An approximation can be judged by how well it reproduces a function, or by the energy that it yields. The first error may be a pure number while the second is in hartree (Ha), yet a power law can connect them.

An example is the exchange energy of benzene, calculated by the Hartree–Fock method with a minimal set of basis functions. It requires the products of all pairs of occupied orbitals. These can be rebuilt approximately from their values at $N_\mu$ chosen points in space. The relative error $\varepsilon$ is the overall size of the misfit divided by that of the products. The energy error is taken against the same calculation without fitting.

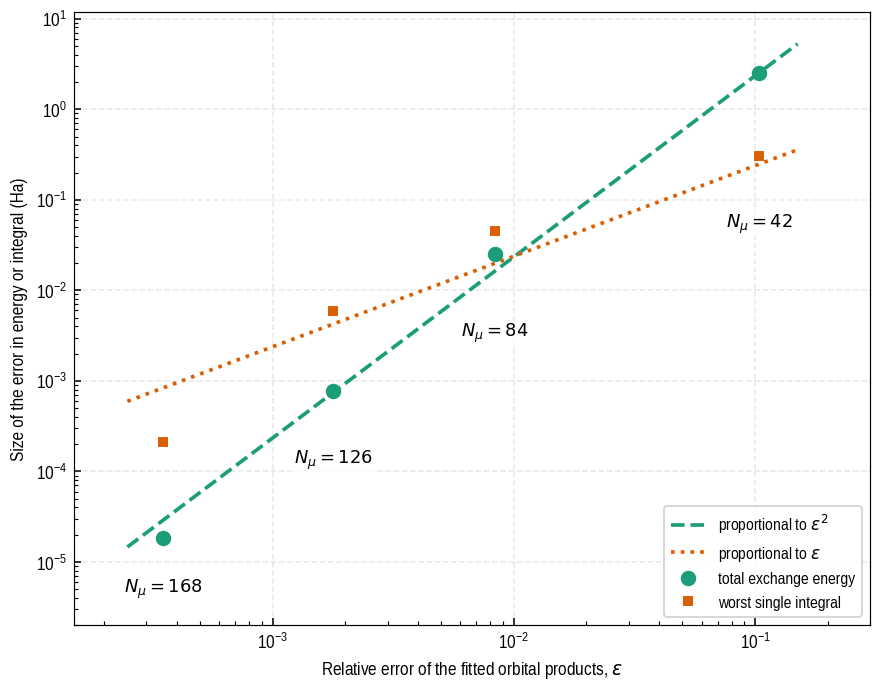

The teal circles follow the dashed line, $\Delta E\approx K\varepsilon^2$. Its height at $\varepsilon=10^{-2}$, divided by $(10^{-2})^2$, gives $K\approx2\times10^2$ Ha. An energy error of $10^{-4}$ Ha therefore calls for

$$\varepsilon\approx\sqrt{\frac{10^{-4}}{2\times10^{2}}}\approx7\times10^{-4}.$$

Only one of the four fits lies to the left of this value; its label tells how many points were enough.

The square has an electrostatic origin. In the total exchange energy, the error terms proportional to the misfit cancel, because the products are fitted by least squares. What remains is the Coulomb energy of the misfit with itself, as if it were a cloud of charge. Halving every charge in a cloud quarters its energy. A single Coulomb integral between two products generally lacks this cancellation, so its error can contain a term proportional to $\varepsilon$. The orange squares, the worst such errors, fall less steeply overall than the circles.

$K$ is not a universal conversion factor. The circles scatter about their line because $\varepsilon$ records how large the misfit is, while the Coulomb energy also depends on how it is arranged in space. The exact values also shift with the molecule's orientation and the grid from which the points are chosen.